\section*{Heat of stepwise charging of a cryogenic gate line}

\subsection*{Statement}

A capacitor $C$, uncharged at the start, is connected through a dissipative switch to a sequence of voltage sources with the equally spaced levels
\begin{equation}
V_k=\frac{kV}{M},\qquad k=1,2,\dots,M .
\label{levels}
\end{equation}
If the capacitor settles fully at each level, the heat released while it is charged from $0$ to $V$ is
\begin{equation}
W_{\mathrm{up}}=\frac{CV^2}{2M},
\label{up}
\end{equation}
whatever the resistance of the switch. If the capacitor then returns to $0$ through the same levels in reverse order, again with full settling, the heat of the whole cycle is
\begin{equation}
W_{\mathrm{cyc}}=\frac{CV^2}{M}.
\label{cyc}
\end{equation}
Relative to a cycle with one step up and one step down, the heat saved is
\begin{equation}
S=CV^2\left(1-\frac1M\right).
\label{saved}
\end{equation}
Among all sequences of $M$ settled steps from $0$ to $V$, the equally spaced one releases the least heat.

If the resistance $R$ is constant and each intermediate level is held for a finite time $t_h$, while the last level is held until the capacitor has settled, the heat of charging becomes
\begin{equation}
W_{\mathrm{up}}(x)=\frac{CV^2}{2M}\left[1+\frac2M\sum_{j=1}^{M-1}(M-j)\,x^{j}\right],
\qquad x=e^{-t_h/RC}.
\label{finite}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The gate line and the array that drives it form one capacitance $C$ to ground. It is independent of voltage and time, has no leakage and stores the charge $q=Cv$ at the voltage $v$.
\item The current $i$ is positive when it flows into the capacitor. Source, switch and capacitor are in series, so they carry the same current.
\item Each source keeps its voltage at any current and can take up charge as well as deliver it. Ground serves as the source of level $0$.
\item The switch obeys $U-v=Ri$, where $U$ is the voltage of the connected source and $R$ is positive and finite. $R$ may depend on time, current and voltage, and may differ from switch to switch. The series path stores no energy.
\item Full settling means that $v$ has reached $U$ before the next source is connected. For the exponential approach this is the limit of a long hold.
\item Voltages are treated as deterministic. $W$ counts the heat released in the series path; the energy that operates the switch controls is outside the balance.
\end{enumerate}

\subsection*{Heat of one step}

Let the capacitor be at the voltage $u$ when a source of voltage $U$ is connected, and let $d=U-v$ be the voltage across the switch. The power turned into heat is $d\,i=Ri^2\ge 0$. Conservation of charge gives $i=C\,dv/dt$. Since $U$ is constant during the step, $dv/dt=-\,dd/dt$, and therefore
\begin{equation}
d\,i=-C\,d\,\frac{\mathrm{d}d}{\mathrm{d}t}
=-\frac{C}{2}\,\frac{\mathrm{d}}{\mathrm{d}t}\,d^{\,2}.
\label{power}
\end{equation}
The power is a total time derivative. Integration from the moment of connection, where $d=d_0=U-u$, to a later time $t$ gives
\begin{equation}
W(t)=\frac C2\left[d_0^{\,2}-d(t)^2\right].
\label{partial}
\end{equation}
After full settling $d=0$, so that
\begin{equation}
W_{\mathrm{step}}=\frac C2\,(U-u)^2 .
\label{step}
\end{equation}
The resistance has dropped out because equation \eqref{partial} contains the initial and final voltage differences but not the path in time between them. The resistance sets how quickly the heat is released, not how much is released once the step is complete. The square makes equation \eqref{step} valid for upward and downward steps alike.

The energy balance gives the same result. The source moves the charge $C(U-u)$ at the voltage $U$ and does the work $CU(U-u)$. The stored energy changes by $C(U^2-u^2)/2$. The difference is
\begin{equation}
CU(U-u)-\frac C2\,(U^2-u^2)=\frac C2\,(U-u)^2 ,
\end{equation}
which is the heat in equation \eqref{step}.

\subsection*{Charging in equal steps}

By the settling premise, step $k$ begins at $V_{k-1}$ and ends at $V_k$, with $V_0=0$. Each step has the height
\begin{equation}
a=V_k-V_{k-1}=\frac VM .
\label{height}
\end{equation}
Equation \eqref{step} assigns the heat $Ca^2/2$ to each of the $M$ steps. Their sum is
\begin{equation}
W_{\mathrm{up}}=M\,\frac C2\left(\frac VM\right)^2=\frac{CV^2}{2M},
\end{equation}
which proves equation \eqref{up}. The number of steps grows as $M$ while the heat of each falls as $1/M^2$; the product falls as $1/M$.

The sources confirm this sum. In step $k$ the source delivers the charge $Ca$ at the voltage $ka$. The total work of the sources is
\begin{equation}
\sum_{k=1}^{M}Ca^2k=\frac{CV^2}{M^2}\,\frac{M(M+1)}2
=\frac{CV^2}2+\frac{CV^2}{2M}.
\label{sourcework}
\end{equation}
The first term is the energy stored at the end, and the second is the heat.

\subsection*{Discharge and full cycle}

On the way down the capacitor is connected to $V_{M-1},V_{M-2},\dots,V_1$ and finally to ground. These are $M$ settled steps of height $-a$. By equation \eqref{step} each again releases $Ca^2/2$, so the discharge releases
\begin{equation}
W_{\mathrm{down}}=\frac{CV^2}{2M}.
\end{equation}
Adding $W_{\mathrm{up}}$ gives equation \eqref{cyc}. For $M=1$ the cycle releases $CV^2$; subtracting $CV^2/M$ from this gives equation \eqref{saved}.

The cycle can also be followed source by source. An intermediate source, $1\le k\le M-1$, delivers the charge $Ca$ during the rise and takes back the same charge at the same voltage during the descent. Its net charge and net work per cycle are zero. The top source delivers $Ca$ at the voltage $V$ and receives nothing back, because the descent begins with the connection to $V_{M-1}$. Ground receives the charge $Ca$ at zero voltage. The net work of all sources is therefore
\begin{equation}
V\,Ca=\frac{CV^2}{M}.
\end{equation}
The capacitor ends the cycle in its initial state, so this work equals the heat of the cycle.

\subsection*{Why equal steps release the least heat}

Let the $M$ settled steps have arbitrary heights $a_k$ with $\sum_k a_k=V$. Write $a_k=V/M+\delta_k$. The condition on the sum requires $\sum_k\delta_k=0$, so the mixed term in the sum of squares vanishes:
\begin{equation}
\frac C2\sum_{k=1}^{M}a_k^2
=\frac{CV^2}{2M}+\frac C2\sum_{k=1}^{M}\delta_k^2 .
\label{unequal}
\end{equation}
The last term is never negative, and it is zero exactly when every $\delta_k$ is zero. Equal steps therefore give the minimum. Equation \eqref{unequal} also gives the extra heat caused by misplaced levels. This heat is of second order in the deviations $\delta_k$.

\subsection*{Finite hold times}

Now let $R$ be constant and equal for all switches. The relations $d=Ri$ and $i=-C\,\mathrm{d}d/\mathrm{d}t$ give
\begin{equation}
\frac{\mathrm{d}d}{\mathrm{d}t}=-\frac{d}{RC},
\qquad d(t)=d_0\,e^{-t/RC}.
\label{decay}
\end{equation}
During a hold of length $t_h$ the voltage difference shrinks by the factor $x=e^{-t_h/RC}$.

Let $d_k$ be the difference just after the connection to $V_k$. The next connection raises the source voltage by $a$ and finds the remainder $x\,d_k$ of the previous difference. With $d_0=0$ for the uncharged capacitor at ground,
\begin{equation}
d_k=a+x\,d_{k-1},\qquad
d_k=a\sum_{j=0}^{k-1}x^{j}.
\label{recursion}
\end{equation}
Equation \eqref{partial} gives the heat $C(1-x^2)d_k^2/2$ for each intermediate level and $Cd_M^2/2$ for the last one, which settles fully. Grouping the remainder of each level with the start of the next yields
\begin{equation}
W_{\mathrm{up}}(x)=\frac C2\sum_{k=1}^{M}\left(d_k^2-x^2d_{k-1}^2\right).
\end{equation}
The summand factorises as $(d_k-x\,d_{k-1})(d_k+x\,d_{k-1})$. By equation \eqref{recursion} the first factor is $a$ and the second is $2d_k-a$. Hence
\begin{equation}
W_{\mathrm{up}}(x)=\frac{Ca}{2}\sum_{k=1}^{M}(2d_k-a)
=\frac{Ca^2}{2}\left[M+2\sum_{k=1}^{M}\sum_{j=1}^{k-1}x^{j}\right].
\end{equation}
A given power $x^j$ occurs for $k=j+1,\dots,M$, which is $M-j$ times. Inserting this count and $a=V/M$ gives equation \eqref{finite}.

For $M\ge 2$ all coefficients in the bracket of equation \eqref{finite} are positive, so the heat rises with $x$. The two ends of the range are
\begin{equation}
W_{\mathrm{up}}(0)=\frac{CV^2}{2M},\qquad
\lim_{x\to1}W_{\mathrm{up}}(x)=\frac{CV^2}{2}.
\end{equation}
The first is the settled result. In the second, the intermediate levels are passed too quickly to move charge, and the saving is lost. At a fixed hold time the resistance enters through $x$; independence of resistance is a property of settled steps.

The discharge follows by symmetry. If the capacitor has settled at $V$, the variable $V-v$ starts at zero and obeys the same equations during the descent as $v$ does during the rise. With equal hold times and a settled final level the discharge releases the same heat, and the cycle releases $2W_{\mathrm{up}}(x)$.

\subsection*{Many steps in a fixed ramp time}

Equation \eqref{finite} also shows what happens when the number of steps grows while the ramp time $T$ stays fixed. Put $t_h=T/M$ and $y=T/RC$, so that $x^j=e^{-yj/M}$. The heat is then
\begin{equation}
W_{\mathrm{up}}=\frac{CV^2}{2}\left[\frac1M+\frac2M\sum_{j=1}^{M-1}
\left(1-\frac jM\right)e^{-yj/M}\right].
\end{equation}
As $M\to\infty$ the first term vanishes and the sum, a Riemann sum of a continuous function, becomes an integral:
\begin{equation}
W_{\mathrm{up}}\to CV^2\int_0^1(1-s)\,e^{-ys}\,\mathrm{d}s
=CV^2\left[\frac1y-\frac{1-e^{-y}}{y^2}\right].
\label{ramp}
\end{equation}
The integrand is positive for $0\le s<1$, so the limit is positive for every finite $T$. The law $1/M$ can be continued towards zero heat if the total time grows so that each step still settles.

The passage from the sum to the integral in equation \eqref{ramp} is illustrated by plotting the heat of charging, in units of $CV^2/2$, against $T/RC$ for $M=2$, 4 and 8 and for the limit $M\to\infty$, with $R$ constant and the last level settled. For short ramps the curves lie close together near the heat of a single step, so additional levels save little. For long ramps each curve with finite $M$ levels off at its settled value $1/M$, while the limiting curve keeps falling.

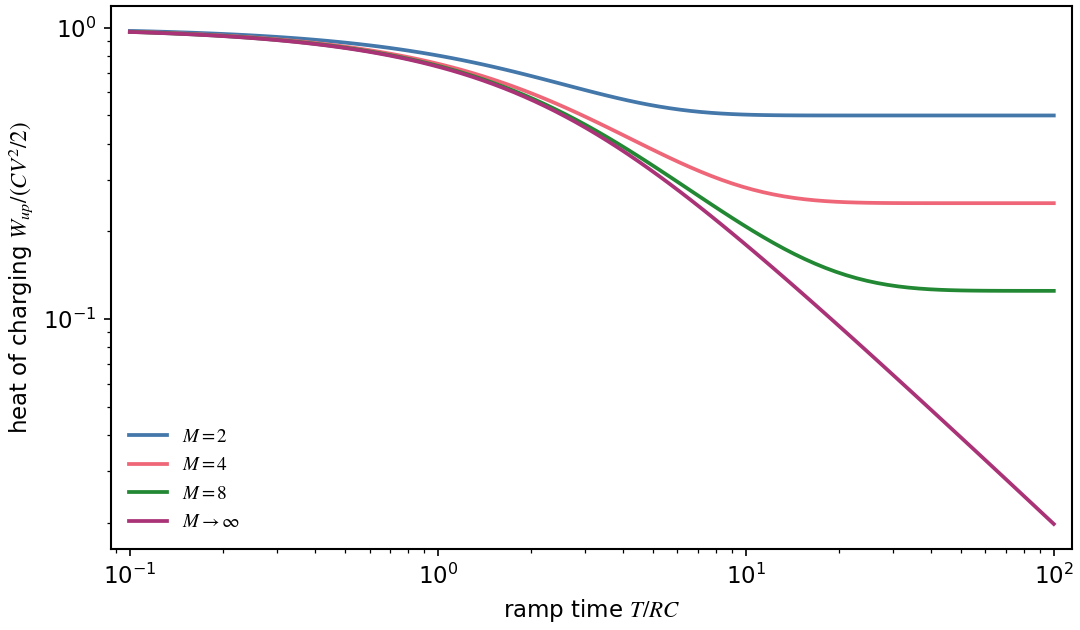

\subsection*{Share released at the cold stage}

Let a fraction $\beta$ of the series resistance lie at the cold stage, with $\beta$ constant in time. The same current passes through all parts of the path, so the cold part releases the power $\beta Ri^2$ at every instant. Integration gives the cold heat $\beta W$. Stepwise charging with full settling therefore reduces the heat at the cold stage by the same factor $M$ as the total heat, provided that $\beta$ is the same in both cases.

\subsection*{Numerical illustration}

A model digital-to-analogue converter array of 10~pF is charged from zero to 1~V in 8 equal steps and discharged through the same levels. The cycle is repeated at 20~kHz. The switch resistance is assumed to be 10000~$\Omega$, constant, and located entirely at the cold stage, so that $\beta=1$.

The step height is 125~mV. By equation \eqref{step} one settled step releases 0.0781~pJ. Equations \eqref{up} and \eqref{cyc} then give the values in the table, where the average power is the heat per cycle multiplied by the repetition rate.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & One step each way & 8 steps each way\\
\hline
Heat of charging (pJ) & 5 & 0.625\\
Heat per cycle (pJ) & 10 & 1.25\\
Average power (nW) & 200 & 25\\
\hline
\end{tabular}
\end{center}

Each intermediate level is held for 1000~ns, and the rest of the period is divided equally between the top level and ground. With $RC=$ 100~ns, the fraction of a voltage difference left after an intermediate hold is $x=$ 4.54 × 10⁻⁵. Equation \eqref{finite} gives a relative excess over the settled heat of 7.95 × 10⁻⁵. The top level and ground are each held for 18000~ns, which leaves the fraction 6.7 × 10⁻⁷⁹ of the last difference; the model treats these two levels as settled.

Stepwise charging saves 8.75~pJ per cycle in the settled limit, which lowers the average heat load on the cold stage by 175~nW.